Dear colleague,

If acetone dilute in cyclohexane obeys Henry's law, then the cyclohexane obeys Raoult's law, and a single constant converts the activity coefficient of the acetone from one convention to the other. I derive this twice, by integrating the Gibbs–Duhem relation and by expanding a partition function. Then I set out what each route assumes and put numbers into a model of your mixture.

## Conventions and claims

The solute, acetone, has the mole fraction $x_2=x$ and the solvent, cyclohexane, has $x_1=1-x$; the same subscripts label their other properties. The temperature $T$ and pressure $p$ are fixed. I take the mixture to be a single liquid phase of two components that do not react, and both pure substances to be liquids at this $T$ and $p$. A star marks a pure liquid. The fugacity $f_i$ is defined through the molar chemical potential,

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{f_i}{p^\circ},\tag{1}$$

where $\mu_i^\circ$ belongs to the pure ideal gas at the standard pressure $p^\circ$. If the vapour over your liquid is an ideal gas mixture, made up to the pressure $p$ by an insoluble gas, then $f_i$ is the partial pressure of component $i$.

By Henry's law I mean the limit

$$\lim_{x_2\to0}\frac{f_2}{x_2}=H,\qquad 0<H<\infty,\tag{2}$$

so that $H$ has the dimension of a pressure. Three activity coefficients are defined by

$$f_1=\gamma_1x_1f_1^*,\qquad f_2=\gamma_2^{\mathrm R}x_2f_2^*=\gamma_2^{\mathrm H}x_2H.\tag{3}$$

In the Raoult convention $\gamma_2^{\mathrm R}\to1$ in pure acetone; in the Henry convention $\gamma_2^{\mathrm H}\to1$ at infinite dilution. I write $\gamma_2^\infty$ for the limit of $\gamma_2^{\mathrm R}$ at infinite dilution.

That $\gamma_1\to1$ as $x_2\to0$ follows from the continuity of $f_1$. Raoult's law as a limiting law says more: $f_1=x_1f_1^*$ holds through first order in $x_2$, or

$$\lim_{x_2\to0}\frac{f_1^*-f_1}{x_2f_1^*}=1.\tag{4}$$

Since $f_1/f_1^*=(1-x)\gamma_1$, this is equivalent to $(\ln\gamma_1)/x\to0$.

There are three claims to prove.

1. Henry's law implies (4). If in addition $\ln\gamma_2^{\mathrm H}=-Bx_2+O(x_2^2)$ with a constant $B$, then $\ln\gamma_1=\tfrac12Bx_2^2+O(x_2^3)$.
2. The conventions are linked by $H=\gamma_2^\infty f_2^*$ and $\gamma_2^{\mathrm H}=\gamma_2^{\mathrm R}/\gamma_2^\infty$.
3. If the molar excess Gibbs energy is $G^E=RTAx_1x_2$, with $A$ independent of composition, then $\ln\gamma_2^{\mathrm H}=A(x_1^2-1)$.

## First route: integrating the Gibbs–Duhem relation

### The solvent

The Gibbs energy is extensive in the amounts $n_1$ and $n_2$, so Euler's theorem gives $G=n_1\mu_1+n_2\mu_2$. At fixed $T$ and $p$ we also have $dG=\mu_1dn_1+\mu_2dn_2$. Subtracting this from the differential of Euler's expression leaves $n_1d\mu_1+n_2d\mu_2=0$, which by (1) is

$$x_1\,d\ln f_1+x_2\,d\ln f_2=0.\tag{5}$$

Insert (3). The constants $f_1^*$ and $H$ drop out of the differentials, and the mole fractions contribute $x_1d\ln x_1+x_2d\ln x_2=dx_1+dx_2=0$. With the abbreviation $h(x)=\ln\gamma_2^{\mathrm H}$, what remains is

$$\frac{d\ln\gamma_1}{dx}=-\frac{x}{1-x}\,h'(x).\tag{6}$$

I take the fugacities to be continuously differentiable for $0<x<1$. Henry's law says that $h\to0$ as $x\to0$, but it puts no bound on $h'$ there, so I remove the derivative by integrating by parts. The derivative of $t/(1-t)$ is $1/(1-t)^2$, and between a small $\epsilon>0$ and $x$ we get

$$\ln\gamma_1(x)-\ln\gamma_1(\epsilon)=-\left[\frac{t\,h(t)}{1-t}\right]_\epsilon^x+\int_\epsilon^x\frac{h(t)}{(1-t)^2}\,dt.$$

Now let $\epsilon\to0$. The term $\ln\gamma_1(\epsilon)$ vanishes by the continuity of $f_1$, and the lower boundary term vanishes by Henry's law. Hence

$$\ln\gamma_1(x)=-\frac{x\,h(x)}{1-x}+\int_0^x\frac{h(t)}{(1-t)^2}\,dt.\tag{7}$$

Your data on the acetone between infinite dilution and $x$ thus determine the activity coefficient of the cyclohexane at $x$.

Let $M(x)$ be the largest value of $|h|$ between $0$ and $x$. The integral of $1/(1-t)^2$ over that interval is $x/(1-x)$, so each term of (7) is at most $Mx/(1-x)$ in magnitude, and

$$|\ln\gamma_1|\le\frac{2x}{1-x}\,M(x).\tag{8}$$

By Henry's law $M(x)\to0$. Therefore $(\ln\gamma_1)/x\to0$, which is Raoult's law (4). If $f_2=Hx_2$ holds throughout an interval that starts at $x=0$, then $M=0$ there, and $f_1=x_1f_1^*$ holds throughout the same interval.

The order of the correction depends on how fast $h$ vanishes. If $h=O(x)$, the bound (8) gives $\ln\gamma_1=O(x^2)$. If $h=-Bx+O(x^2)$, the first term of (7) is $Bx^2$ and the integral is $-\tfrac12Bx^2$, each up to terms of third order. So

$$\ln\gamma_2^{\mathrm H}=-Bx_2+O(x_2^2)\quad\Longrightarrow\quad\ln\gamma_1=\tfrac12Bx_2^2+O(x_2^3),\tag{9}$$

which completes the first claim.

### The conversion

The two expressions for $f_2$ in (3) describe the same fugacity, so $\gamma_2^{\mathrm R}f_2^*=\gamma_2^{\mathrm H}H$ at every composition. As $x\to0$ the right side tends to $H$. The limit $\gamma_2^\infty$ therefore exists, and

$$H=\gamma_2^\infty f_2^*,\qquad\gamma_2^{\mathrm H}=\frac{\gamma_2^{\mathrm R}}{\gamma_2^\infty},\tag{10}$$

where the second relation follows on substituting the first back. By (1), the Henry standard state, of fugacity $H$, has a chemical potential that exceeds that of pure liquid acetone by $RT\ln\gamma_2^\infty$. The logarithms of the two coefficients differ by a constant, so (6) holds with either of them.

### The quadratic excess Gibbs energy

The excess is measured from the ideal mixture of the pure liquids, so $G^E/RT=x_1\ln\gamma_1+x_2\ln\gamma_2^{\mathrm R}$. The two logarithms are the derivatives of $(n_1+n_2)G^E/RT$ with respect to $n_1$ and $n_2$. For $G^E/RT=Ax_1x_2$ the function to be differentiated is $An_1n_2/(n_1+n_2)$, and

$$\ln\gamma_1=Ax_2^2,\qquad\ln\gamma_2^{\mathrm R}=Ax_1^2.\tag{11}$$

Setting $x_1=1$ gives $\ln\gamma_2^\infty=A$, and (10) becomes

$$H=f_2^*e^{A},\qquad\ln\gamma_2^{\mathrm H}=A(x_1^2-1)=-Ax_2(2-x_2).\tag{12}$$

This is the third claim, and comparison with (9) gives $B/2=A$. The second derivative with respect to $x$ of the molar Gibbs energy of mixing, divided by $RT$, is $1/(x_1x_2)-2\cdot A$. Its least value is $2(2-A)$, so I require $A<2$, which keeps the model in one phase at every composition.

## Second route: expanding a partition function

### A sum over the number of solute molecules

Take $N$ molecules, of which $j$ are acetone, and treat their configurations by classical statistical mechanics. With $k$ the Boltzmann constant, the isothermal–isobaric partition function is

$$\Delta_j=\frac{q_1^{N-j}q_2^{\,j}}{(N-j)!\,j!}\,Z_j.\tag{13}$$

Here $q_i(T)$ is the partition function of an isolated molecule per unit volume. The configuration integral $Z_j$ is the integral of $e^{-(U+pV)/kT}$ over all molecular positions and over the volume $V$, the latter counted in a fixed unit. It is averaged over orientations and internal coordinates with the weights of isolated molecules, and $U$ is the intermolecular energy. An ideal gas of number density $\rho_i$ has $e^{\mu_i/RT}=\rho_i/q_i$ and $f_i=\rho_ikT$. By (1), the relation $e^{\mu_i/RT}=f_i/(q_ikT)$ then holds in the liquid too.

Keep $N$ fixed and let the sample swap solvent for solute molecules with a reservoir that fixes $\mu_2-\mu_1$. The probability of $j$ is proportional to $\Delta_je^{j(\mu_2-\mu_1)/RT}$. Divided by $\Delta_0$, this weight is

$$\binom Nj w_jr^j,\qquad w_j=\frac{Z_j}{Z_0},\qquad r=\frac{f_2}{f_1},$$

because the factors $q_i$ cancel. The number $w_j$ is the factor by which the configuration integral changes when $j$ chosen molecules of pure cyclohexane are turned into acetone.

A sum of $N+1$ positive terms lies between its largest term and $N+1$ times that term. For $N\to\infty$ its logarithm per molecule is therefore that of the largest term. This term belongs to the composition at which the sample has the reservoir's value of $\mu_2-\mu_1$. There the extensive Gibbs energy gives $-\ln\Delta_j=[(N-j)\mu_1+j\mu_2]/RT$, so the weight is $e^{-N\mu_1/RT}$. Likewise $\Delta_0=e^{-N\mu_1^*/RT}$, and the ratio of the two is $(f_1^*/f_1)^N$. Thus

$$\ln\frac{f_1^*}{f_1}=\Phi=\lim_{N\to\infty}\Phi_N,\qquad\Phi_N=\frac1N\ln\sum_{j=0}^N\binom Njw_jr^j.\tag{14}$$

The mean of $j/N$ under these weights is $r\,d\Phi_N/dr$.

The premise of this route is that the functions $\Phi_N$ are analytic in a complex disc about $r=0$, of radius independent of $N$, and converge uniformly there. By Weierstrass's theorem their derivatives and Taylor coefficients converge as well. Both fugacities and the composition are then given in terms of the one parameter $r$:

$$f_1=f_1^*e^{-\Phi},\qquad f_2=rf_1^*e^{-\Phi},\qquad x_2=r\frac{d\Phi}{dr}.\tag{15}$$

### The dilute limit

The terms $j=0$ and $j=1$ of the sum are $1$ and $Nw_1r$. Hence $\Phi=w_1r+O(r^2)$ and $x_2=w_1r+O(r^2)$, where $w_1$ stands for its limit at large $N$, as it does in the formulas for $H$ and the activity coefficients. By (15), Henry's law with a finite $H$ is the statement that $w_1>0$, and

$$H=\frac{f_1^*}{w_1}.\tag{16}$$

The same coefficient $w_1$ leads both series, so $\Phi=x_2+O(x_2^2)$ whatever its positive value. Then $f_1=f_1^*[1-x_2+O(x_2^2)]$, which is Raoult's law.

For the next order return to finite $N$ and put $y=w_1r$ and $W_j=w_j/w_1^j$, with $w_1$ and $w_j$ taken at that same $N$. The sum becomes $1+Ny+\tfrac12N(N-1)W_2y^2+\dots$, and expansion of its logarithm gives

$$\Phi_N=y+\tfrac12\left[(N-1)W_2-N\right]y^2+O(y^3).$$

The bracket equals $(N-1)(W_2-1)-1$, and it converges by our premise. Define

$$B=\lim_{N\to\infty}(N-1)(W_2-1).\tag{17}$$

Now let $N\to\infty$, so that $y$ becomes $r$ times the limit of $w_1$. Since $r\,d/dr=y\,d/dy$, we have

$$\Phi=y+\tfrac12(B-1)y^2+O(y^3),\qquad x=y+(B-1)y^2+O(y^3).$$

Inverting the second series and inserting the result in the first gives

$$y=x+(1-B)x^2+O(x^3),\qquad\Phi=x+\tfrac12(1-B)x^2+O(x^3).$$

By (15) and (16), $f_2=Hye^{-\Phi}$. The definitions (3) therefore read

$$\ln\gamma_1=-\Phi-\ln(1-x),\qquad\ln\gamma_2^{\mathrm H}=\ln\frac yx-\Phi.\tag{18}$$

Use $-\ln(1-x)=x+\tfrac12x^2+O(x^3)$ in the first and $\ln(y/x)=(1-B)x+O(x^2)$ in the second. The linear terms cancel for the solvent and survive for the solute:

$$\ln\gamma_1=\tfrac12Bx^2+O(x^3),\qquad\ln\gamma_2^{\mathrm H}=-Bx+O(x^2).\tag{19}$$

This proves the first claim and identifies the constant in (17) with the $B$ of (9). It is positive when two acetone molecules together have a greater weight than two independent ones, in the sense that $N(W_2-1)$ has a positive limit.

### The conversion

Pure acetone is the case $j=N$ of (13). For the two pure liquids, $\Delta_0=e^{-N\mu_1^*/RT}$ and $\Delta_N=e^{-N\mu_2^*/RT}$ give $Z_0/N!=(kT/f_1^*)^N$ and $Z_N/N!=(kT/f_2^*)^N$, up to factors whose $N$th roots tend to $1$. Dividing one by the other shows that $w_N^{1/N}\to f_1^*/f_2^*$. From (15) we then obtain

$$\gamma_2^{\mathrm R}=\frac{f_2}{x_2f_2^*}=\frac{f_1^*}{w_1f_2^*}\cdot\frac{y\,e^{-\Phi}}{x}.$$

The second factor is $\gamma_2^{\mathrm H}$ by (18), and it tends to $1$ at infinite dilution. The first factor is independent of composition and must be $\gamma_2^\infty$. With (16),

$$\gamma_2^\infty=\frac{H}{f_2^*}=\lim_{N\to\infty}W_N^{1/N},\qquad\gamma_2^{\mathrm R}=\gamma_2^\infty\gamma_2^{\mathrm H},\tag{20}$$

which is the second claim.

### The quadratic model by counting pairs

Suppose that each of the $j(N-j)$ unlike pairs costs a free energy $AkT/(N-1)$, whatever its separation, so that

$$\ln w_j=j\ln\frac{f_1^*}{f_2^*}-A\,\frac{j(N-j)}{N-1}.$$

The first term reproduces the two pure liquids, the binomial coefficient supplies the ideal entropy of mixing, and the last term gives $G^E/RT=Ax_1x_2$ for large $N$. In this model $w_1=(f_1^*/f_2^*)e^{-A}$ and

$$W_j=\exp\left[A\,\frac{j(j-1)}{N-1}\right].$$

Equations (16), (17) and (20) give at once $H=f_2^*e^A$, $B/2=A$ and $\gamma_2^\infty=e^A$.

At finite concentration, evaluate (14) by its largest term. By Stirling's formula the logarithm per molecule of the term with $j=Nx$ tends to

$$\psi(x)=-x\ln x-(1-x)\ln(1-x)+x\ln y+Ax^2.$$

For $A<2$ the second derivative $\psi''=2\cdot A-1/(x_1x_2)$ is negative, so there is a single maximum. Setting $\psi'=0$ and substituting back, we find

$$\ln y=\ln\frac{x}{1-x}-2xA,\qquad\Phi=-\ln(1-x)-Ax^2.$$

Inserted in (18), these give $\ln\gamma_1=Ax_2^2$ and $\ln\gamma_2^{\mathrm H}=-Ax_2(2-x_2)=A(x_1^2-1)$, which is the third claim.

## What each route assumes

**Both routes** take fixed $T$ and $p$, one phase, two non-reacting components and an extensive Gibbs energy. The first uses extensivity to obtain (5), and the second uses it to identify the largest term of a sum. The conversion needs pure liquid acetone at the same $T$ and $p$ as a reference. Raoult's law for the cyclohexane does not need it, since $f_2^*$ appears in neither (7) nor (19).

**The first route** assumes Henry's law, fugacities that are continuously differentiable in the mixture, and continuity of $f_1$ at the pure solvent. It makes no statement about molecules and leaves $H$ and $B$ for you to measure. The first power of $x_2$ in Henry's law is essential: if $f_2$ were proportional to $x_2^\nu$, equation (5) would give $f_1=f_1^*x_1^\nu$, and the limit in (4) would be $\nu$.

On this route the quadratic order of $\ln\gamma_1$ rests on the further premise $h=O(x)$. To see that it does not follow from Henry's law, take $h=-c\sqrt x$ with a nonzero constant $c$. This satisfies (2), yet (7) gives

$$\ln\gamma_1=c\left(\operatorname{artanh}\sqrt x-\sqrt x\right)=\tfrac13c\,x^{3/2}+O(x^{5/2}).$$

Raoult's law (4) survives, with a correction of order $x^{3/2}$.

**The second route** assumes the classical partition function (13), the analyticity and uniform convergence of $\Phi_N$ near $r=0$, and $w_1>0$, which is its form of Henry's law. These premises make $\ln\gamma_2^{\mathrm H}$ a power series in $x$ near zero. They thus exclude the square-root example and deliver the quadratic order without a further condition. They also express $H$, $B$ and $\gamma_2^\infty$ through configuration integrals: $H$ through $f_1^*$ and the replacement of one molecule, $B$ through the replacement of two, and $\gamma_2^\infty$ through the replacement of all compared with that of one.

**The quadratic model** is an additional assumption on either route, and the first two claims are independent of it. Its relation $B=2\ln\gamma_2^\infty$ does not hold in general. For $G^E/RT=x_1x_2(A+Cx_2)$, the differentiation that led to (11) gives $\ln\gamma_2^\infty=A$ again, but $\ln\gamma_1=(A-C)x_2^2+2Cx_2^3$, so that $B=2(A-C)$.

## Numbers for a model of your mixture

At $T$ = 300 K, take the assumed parameters $A$ = 1.8, $f_1^*$ = 13 kPa for the solvent and $f_2^*$ = 30 kPa for the solute. All results below belong to this model and are not measured properties of acetone in cyclohexane. Since $A<2$, the model stays in one phase.

Equations (10) to (12) give $\gamma_2^\infty$ = 6.05 and $H$ = 181 kPa. The Henry standard state lies 4.49 kJ/mol above the pure liquid solute. At three compositions the model gives:

| $x_2$ | $\gamma_2^{\mathrm R}$ | $\gamma_2^{\mathrm H}$ | $\ln\gamma_2^{\mathrm H}$ | $\ln\gamma_1$ | $f_2$ (kPa) |
|---|---|---|---|---|---|
| 0.001 | 6.03 | 0.996 | −0.00360 | 1.80 × 10⁻⁶ | 0.181 |
| 0.01 | 5.84 | 0.965 | −0.0358 | 1.80 × 10⁻⁴ | 1.75 |
| 0.1 | 4.30 | 0.710 | −0.342 | 0.0180 | 12.9 |

Either convention gives the last column, provided each coefficient is paired with its own reference fugacity. Pairing $\gamma_2^{\mathrm R}$ with $H$ would multiply $f_2$ by a spurious factor $\gamma_2^\infty$. If you took the ratio $f_2/x_2$ at $x_2$ = 0.01 for $H$, you would obtain $H\gamma_2^{\mathrm H}$, which is too low by 3.52 percent.

Finally, allow each limiting law a relative deviation $\delta$ in the fugacity. Solving $\gamma_2^{\mathrm H}=1-\delta$ and $\gamma_1=1+\delta$ for the solute mole fraction gives, respectively,

$$x_{\mathrm H}=1-\sqrt{1+\frac{\ln(1-\delta)}{A}},\qquad x_{\mathrm R}=\sqrt{\frac{\ln(1+\delta)}{A}}.$$

For $\delta$ = 0.01, the solute follows Henry's law up to $x_{\mathrm H}$ = 0.00280, and the solvent follows Raoult's law up to $x_{\mathrm R}$ = 0.0744, a range 26.6 times as wide. This comparison concerns $f_1$ itself. If you measure the lowering $f_1^*-f_1$, equation (19) gives

$$\frac{f_1^*-f_1}{x_2f_1^*}=1-\tfrac12Bx_2+O(x_2^2),$$

so the relative correction to the lowering is of first order. At $x_{\mathrm R}$, where $f_1=(1+\delta)x_1f_1^*$, the lowering falls short of its Raoult value by the fraction $\delta(1-x_{\mathrm R})/x_{\mathrm R}$, which in the model is 12.4 percent.

The relative deviations of $f_2$, of the lowering and of $f_1$ from their limiting laws are plotted against $x_2$ on logarithmic axes, for the model with $A$ = 1.8. In dilute solution the curves for $f_2$ and for the lowering rise with slope 1, while that for $f_1$ lies far below them and rises with slope 2. The solute fugacity therefore reaches the horizontal line $\delta$ = 0.01 already at $x_{\mathrm H}$ = 0.00280, and the solvent fugacity only at $x_{\mathrm R}$ = 0.0744.

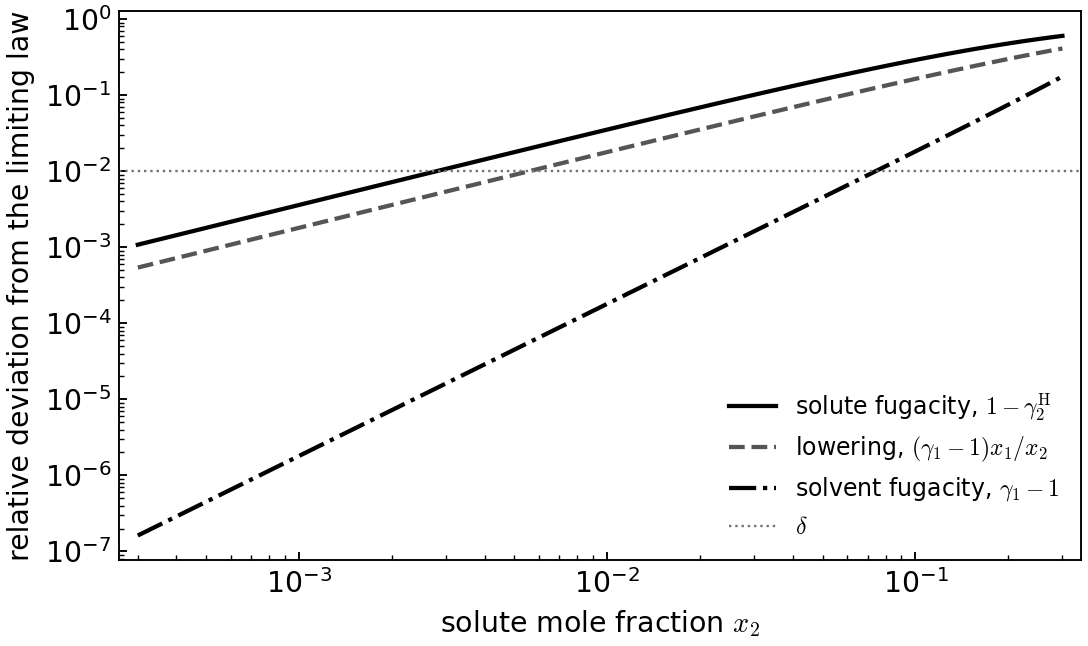

